STIRAP with delayed Gaussian pulses: how the adiabaticity conditions respond to power, duration, delay and detuning

1. The question

Stimulated Raman adiabatic passage (STIRAP) moves a quantum system from one ground level to another with two overlapping laser pulses, while keeping the population of the linking excited level small. The system here is a model point defect in a semiconductor. It has two ground spin sublevels, |1⟩ and |3⟩, and an optically excited level |2⟩. It starts in |1⟩ and is to end in |3⟩.

Suppose that a pulse recipe has been chosen and one setting then changes: the power drops, the sequence is stretched, the delay moves or the detuning drifts. Does the passage become more or less adiabatic, and by what factor?

2. Model and conventions

A pump pulse couples |1⟩ to |2⟩ with Rabi frequency Ω_P, and a Stokes pulse couples |3⟩ to |2⟩ with Rabi frequency Ω_S. All frequencies are angular frequencies, and a prime denotes a time derivative. The premises are three levels, one transition driven by each beam, the rotating-wave approximation, and no decay or dephasing. Both beams have the same detuning Δ, defined as transition frequency minus laser frequency, so the two-photon resonance condition holds. In the rotating frame the Hamiltonian is

H/ħ = Δ|2⟩⟨2| + (Ω_P/2)(|1⟩⟨2| + |2⟩⟨1|) + (Ω_S/2)(|3⟩⟨2| + |2⟩⟨3|).   (1)

The pulses are Gaussians of equal height and width:

Ω_P = Ω₀ exp[−(t − τ)²/T²],   Ω_S = Ω₀ exp[−(t + τ)²/T²].   (2)

With τ > 0 the Stokes pulse comes first, and the peaks are 2τ apart. We write s = τ/T for the relative delay and x = t/T for the scaled time. A Rabi frequency is proportional to the field amplitude, so at fixed spot size the peak power is proportional to Ω₀² and the pulse energy to Ω₀²T.

Define the mixing angle θ and the rms Rabi frequency Ω = √(Ω_P² + Ω_S²) by Ω_P = Ω sin θ and Ω_S = Ω cos θ. Dividing the two pulses gives tan θ = exp(4τt/T²), and differentiating gives

θ′ = (2τ/T²) sech(4τt/T²) = (2s/T) sech(4sx).   (3)

The angle turns from 0 to π/2, fastest at t = 0. Adding the squares of the pulses gives

Ω² = 2Ω₀² exp[−2(x² + s²)] cosh(4sx).   (4)

3. The local condition

Form two combinations of the ground levels, the dark state and the bright state:

|D⟩ = cos θ |1⟩ − sin θ |3⟩,   |B⟩ = sin θ |1⟩ + cos θ |3⟩.

In |D⟩ the two couplings to |2⟩ cancel, so H|D⟩ = 0. As θ turns, |D⟩ goes from |1⟩ to −|3⟩, and a system that follows it completes the transfer.

Expand the state in |D⟩, |B⟩ and |2⟩ with amplitudes c_D, c_B and c₂. Since |D⟩′ = −θ′|B⟩ and |B⟩′ = θ′|D⟩, the Schrödinger equation becomes

c_D′ = −θ′c_B,
c_B′ = θ′c_D − i(Ω/2)c₂,
c₂′ = −i(Ω/2)c_B − iΔc₂.   (5)

The turning rate θ′ is thus the coupling that drains the dark state. The block of H/ħ that acts on |B⟩ and |2⟩ has the eigenvalues [Δ ± √(Δ² + Ω²)]/2. The one nearer to the dark eigenvalue, zero, sets the gap:

g = [√(Δ² + Ω²) − |Δ|]/2.   (6)

On resonance g = Ω/2. For |Δ| ≫ Ω, expanding the root gives g ≈ Ω²/(4|Δ|).

With c_D = 1, the last two lines of (5) are linear equations for c_B and c₂ with the source θ′. Where the passage is slow, their solution is the sum of a locally driven part and a free oscillation, which carries amplitude that left the dark state earlier. The locally driven part is of first order in the rates of change, and its derivatives are of second order. Setting those derivatives to zero gives c₂ = −2iθ′/Ω and c_B = 4iΔθ′/Ω² for this part. Define the admixture p as the population of the locally driven part alone, without the free oscillation. To this order it is

p = 4θ′²(Ω² + 4Δ²)/Ω⁴ = (θ′/g)² (1 + 3y²)/(1 + y)²,   (7)

where y = |Δ|/√(Δ² + Ω²) lies between 0 and 1. The last factor equals 1 at both ends of this range and has its minimum, 3/4, at y = 1/3. The admixture p is therefore small when the local ratio r is small:

r = θ′/g ≪ 1.   (8)

This is the local adiabaticity condition. At the centre of the sequence θ′ = 2s/T, and Ω takes the value Ω_c = √2 Ω₀ exp(−s²). The local ratio there is

r₀ = 4s/{T[√(Δ² + Ω_c²) − |Δ|]},   (9)

with the two limits

r₀ = 2√2 s exp(s²)/(Ω₀T)   for Δ = 0,   (10a)
r₀ ≈ 4s exp(2s²) |Δ|/(Ω₀²T)   for |Δ| ≫ Ω₀.   (10b)

4. The global condition

Integrate both sides of θ′ ≪ g over all time. The left side gives the total turn, π/2. The right side gives the gap area G = ∫g dt. The global condition is

R = (π/2)/G ≪ 1.   (11)

Because G = ∫dθ/r, the global ratio R is the harmonic mean of r over the turn. A small r over most of the turn forces a small R. A harmonic mean can also be small while r is large over part of the range, so (11) does not imply (8).

On resonance, Ω lies between (Ω_P + Ω_S)/√2 and Ω_P + Ω_S, and each pulse has the area √π Ω₀T. At large detuning we need ∫Ω² dt = √(2π) Ω₀²T, which is independent of the delay. Hence

√π/(2Ω₀T) ≤ R ≤ √(π/2)/(Ω₀T)   for Δ = 0,   (12a)
R ≈ √(2π) |Δ|/(Ω₀²T)   for |Δ| ≫ Ω₀.   (12b)

5. The wings and the choice of delay

Away from the centre, (3), (4) and (6) give

r/r₀ = exp(x²)/[cosh(4sx)]^(3/2)   for Δ = 0,
r/r₀ ≈ exp(2x²)/[cosh(4sx)]²   for |Δ| ≫ Ω₀.   (13)

The factor exp(x²) outgrows any power of the hyperbolic cosine. Since g ≤ Ω/2 at every detuning, r grows without limit in the wings of the pulses. Condition (8) must therefore be applied to a central interval that contains nearly the whole turn.

Let t_w be the last time at which r = 1; the wings are the times with |t| > t_w. By the formula for tan θ, the angle turned in each wing is

θ_w = arctan[exp(−4s t_w/T)].   (14)

This angle limits what a wing can do. Define a leakage angle χ by cos χ = |c_D|, so that the final population of |3⟩ is the final value of cos²χ. Normalisation gives |c_B| ≤ sin χ, and the first line of (5) then gives |χ′| ≤ θ′. Each wing changes χ by at most θ_w.

The delay is now constrained from both sides. For large s the pulses barely overlap, and r₀ grows exponentially in s². For s → 0, r₀ is proportional to s, and (13) makes t_w/T grow as the square root of ln(1/s). Then s t_w/T → 0 and θ_w → π/4, so the two wings take over the whole turn. Keeping both r₀ and θ_w small places τ at the order of T. With s fixed there, the local and global conditions take the same form,

Ω₀T ≫ 1 on resonance,   Ω₀²T ≫ |Δ| at large detuning,   (15)

with the numerical factors given by (10) and (12).

6. A response rule and two reference recipes

Differentiating (6) gives ∂ln g/∂ln Ω = 1 + y and ∂ln g/∂ln|Δ| = −y. Let m be the value of 1 + y at the centre: m = 1 on resonance, and m → 2 at large detuning. With Ω₀, |Δ|, T and s as independent settings, small changes in (9) obey

δln r₀ = −m δln Ω₀ + (m − 1) δln|Δ| − δln T + (1 + 2ms²) δln s.   (16)

A rise in r₀, R or θ_w counts as a loss of adiabaticity.

For the model defect we assume Ω₀ = 100 rad/μs, T = 1 μs and τ = 0.5 μs. Then s = 0.50, the peak turning rate is 1 rad/μs, and Ω_c = 110 rad/μs.

The resonant recipe has Δ = 0. Its central gap is 55.1 rad/μs, and it has r₀ = 0.0182, R = 0.0108 and θ_w = 5.2 × 10⁻⁴ rad.

The detuned recipe has an assumed Δ = 300 rad/μs, for which m = 1.94. Its central gap is 9.79 rad/μs, and it has r₀ = 0.102, R = 0.0772 and θ_w = 0.012 rad. The limiting forms (10b) and (12b) give 0.0989 and 0.0752 for the two ratios.

Each change below starts from these recipes. The calculations use the full gap (6), with G found by numerical integration and t_w by solving r = 1.

7. The changes

Change 1: both beam powers are halved.

Reasoning. The mixing angle depends on the ratio of the two pulses, so θ′ stays the same. The gap shrinks at every instant. Hence r₀ and R rise, t_w moves inward, and θ_w rises. Since Ω₀ falls by √2, rule (16) predicts that r₀ grows by 2^(m/2). This is √2 for the resonant recipe and 1.96 for the detuned one.

Calculation. On resonance r₀ and R both grow by the factor 1.41. In the detuned recipe r₀ grows by 1.97 and R by 1.98. The factor for r₀ exceeds the prediction because m itself rises as the power falls. The wing angle grows by 1.2 on resonance and by 1.4 with detuning. The detuned recipe has the more power-sensitive r₀ and R, because its gap is nearly quadratic in the field.

Change 2: the sequence is stretched to twice its length at fixed peak power.

Reasoning. Both T and τ double, so s is unchanged. At each value of x the gap is as before and the turning rate is halved. Thus r₀ and R should halve at any detuning, the admixture p should fall to a quarter, and θ_w should fall.

Calculation. The ratio r₀ becomes 0.00908 on resonance and 0.0511 with detuning, half of the reference value in each case, and R halves as well. The wing angle is multiplied by 0.75 and 0.76, respectively.

Change 3: the sequence is stretched to twice its length at fixed pulse energy.

Reasoning. This combines Changes 1 and 2, with Ω₀²T held constant. The product Ω₀T grows by √2, so (15) predicts a gain on resonance. At large detuning the relevant quantity is Ω₀²T/|Δ|, which has not moved, so the detuned recipe should gain almost nothing.

Calculation. On resonance both ratios are multiplied by 0.707. With detuning, r₀ is multiplied by 0.984 and R by 0.988. At fixed s and fixed large detuning, these two ratios are set by the pulse energy, however it is spread in time.

Change 4: the delay is doubled at fixed pulse width.

Reasoning. The peak turning rate doubles while the central field weakens, and both effects raise r₀. With s the reference value, (10) predicts the factor 2 exp(3s²) = 4.23 on resonance and 2 exp(6s²) = 8.96 at large detuning. The global ratio should respond far less: (12a) confines its change to a factor of √2, and (12b) contains no delay. The turn is completed sooner, so θ_w should fall.

Calculation. The ratio r₀ grows by 4.23 on resonance and by 8.74 with detuning, and the wing angle falls in both recipes. The global ratio is multiplied by 0.873 and 0.994, so it improves while r₀ worsens. The detuned recipe now has R = 0.0767 but r₀ = 0.893. It meets the global condition and violates the local one, because the gap is small just when the dark state turns fastest.

Change 5: the delay is cut to one fifth at fixed pulse width.

Reasoning. The centre now has a slower turn and a stronger field. Equation (10) predicts that r₀ is multiplied by (1/5) exp(−24s²/25) = 0.157 on resonance and by (1/5) exp(−48s²/25) = 0.124 at large detuning. The turn takes five times as long, however, while the pulses keep their width. More of it must happen in weak light, so θ_w should rise.

Calculation. The factors for r₀ are 0.157 and 0.126, and those for R are 1.14 and 1.01. The wing angle rises to 0.35 rad on resonance and 0.49 rad with detuning. The share of the turn made with r > 1 is 4θ_w/π, which is now 44% and 63%. Small values of r₀ and R together therefore do not ensure that (8) holds over most of the turn.

Which delays keep both the central ratio and the wing angle small? The plot shows r₀, R and θ_w against s for the detuned recipe, with Ω₀ = 100 rad/μs, T = 1 μs and Δ = 300 rad/μs held fixed. The wing angle is large at short delays and r₀ climbs steeply at long ones, which leaves a window around the reference value s = 0.50, while R stays near 0.077 throughout and gives no warning of either failure.

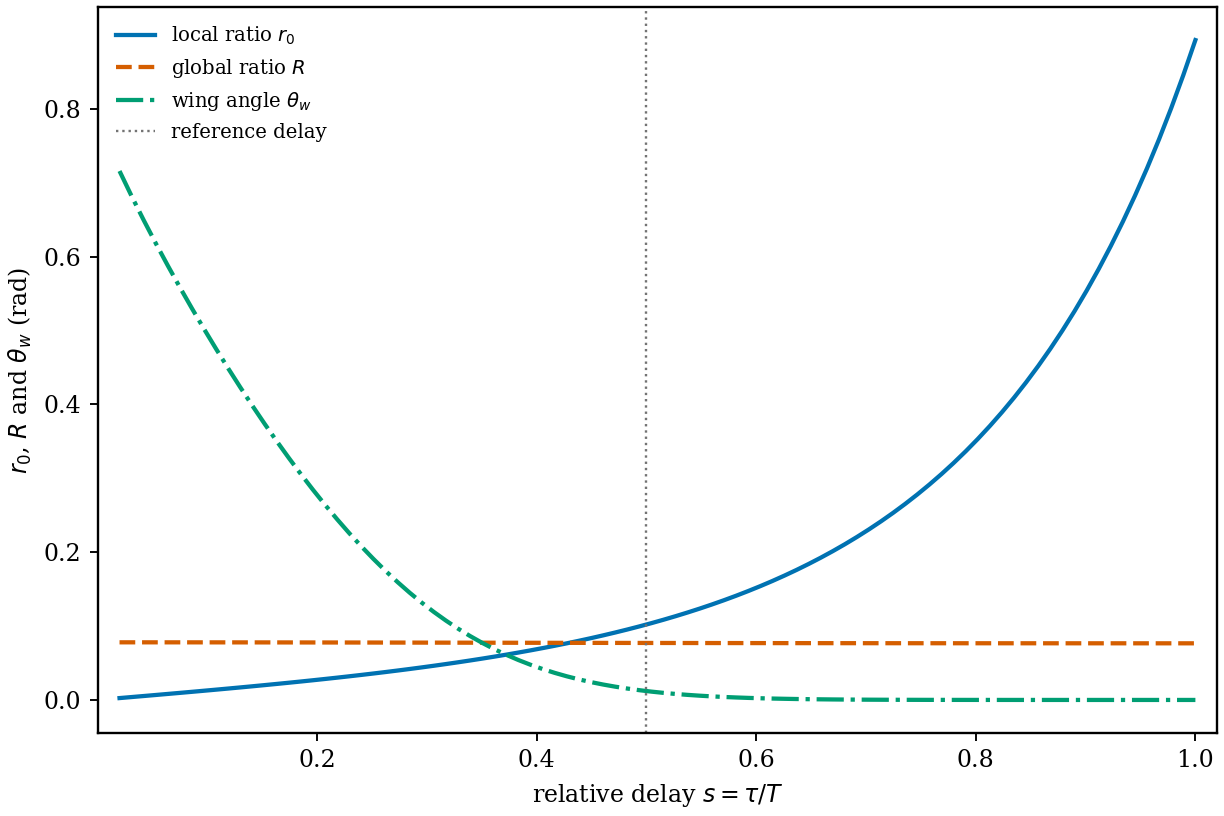

The results of the first five changes are collected here, with θ_w in radians.

Resonant recipe: r₀ ; R ; θ_w
Reference: 0.0182 ; 0.0108 ; 5.2 × 10⁻⁴
Half power: 0.0257 ; 0.0153 ; 6.0 × 10⁻⁴
Stretched, same power: 0.00908 ; 0.00542 ; 3.8 × 10⁻⁴
Stretched, same energy: 0.0128 ; 0.00767 ; 4.4 × 10⁻⁴
Double delay: 0.0769 ; 0.00946 ; 1.4 × 10⁻¹¹
One-fifth delay: 0.00286 ; 0.0124 ; 0.35

Detuned recipe: r₀ ; R ; θ_w
Reference: 0.102 ; 0.0772 ; 0.012
Half power: 0.201 ; 0.152 ; 0.016
Stretched, same power: 0.0511 ; 0.0386 ; 0.0092
Stretched, same energy: 0.101 ; 0.0762 ; 0.012
Double delay: 0.893 ; 0.0767 ; 2.2 × 10⁻⁷
One-fifth delay: 0.0129 ; 0.0780 ; 0.49

Change 6: the detuning moves.

Reasoning. Let the excited level shift, which changes Δ for both beams and preserves two-photon resonance. The gap depends on |Δ| and decreases with it, so the resonant recipe loses adiabaticity for a shift of either sign. By (9), r₀ is multiplied by [√(Δ² + Ω_c²) + |Δ|]/Ω_c, or 1 + |Δ|/Ω_c to first order. For an assumed shift of ±20 rad/μs the first-order prediction is 1.18. For the detuned recipe, (16) predicts that doubling Δ multiplies r₀ by 2^(m − 1) = 1.92.

Calculation. The factors are 1.20 for the shifted resonant recipe and 1.95 for the doubled detuning. In the first case (7) shows that the central admixture p grows by 1 + 4Δ²/Ω_c² = 1.13. The added admixture is in the bright state, since the locally driven amplitude c₂ = −2iθ′/Ω does not contain Δ.

Change 7: the pump power is halved and the Stokes power is kept.

Reasoning. Multiply Ω_P by η = 1/√2. Then tan θ = η exp(4sx), so the curve θ′(t) keeps its shape and its peak moves to t₀ = −T ln η/(4s). This is later than before, because the weaker pump needs longer to overtake the Stokes pulse. The two pulses are equal at t₀, and inserting t₀ in (2) gives Ω = fΩ_c there, with

f = √η exp[−(ln η)²/(16s²)].

The local ratio at the fastest turn should grow by about f^(−m), which is less than in Change 1.

Calculation. The peak moves to t₀ = 0.173 μs, and f = 0.816. The local ratio there grows by 1.23 on resonance. With detuning it grows by 1.49, against the predicted 1.48.

8. The power needed to hold a given margin

Equation (6) can be inverted as Ω² = 4g(g + |Δ|). A target value of r₀ requires the central gap g_c = 2s/(Tr₀), and hence

Ω₀² = 2 exp(2s²) g_c (g_c + |Δ|).   (17)

At equal T, s and r₀, a detuned recipe therefore needs 1 + |Δ|/g_c times the power of a resonant one. Bringing the model's detuned recipe to the r₀ of its resonant recipe takes 6.45 times the power.

Running a recipe twice as fast at the same s and r₀ doubles g_c. By (17), the peak power must then rise by 2(2g_c + |Δ|)/(g_c + |Δ|), with g_c the original gap. For the resonant recipe this is a factor of 4, which doubles the pulse energy. For the detuned recipe it is a factor of 2.06, which multiplies the pulse energy by 1.03.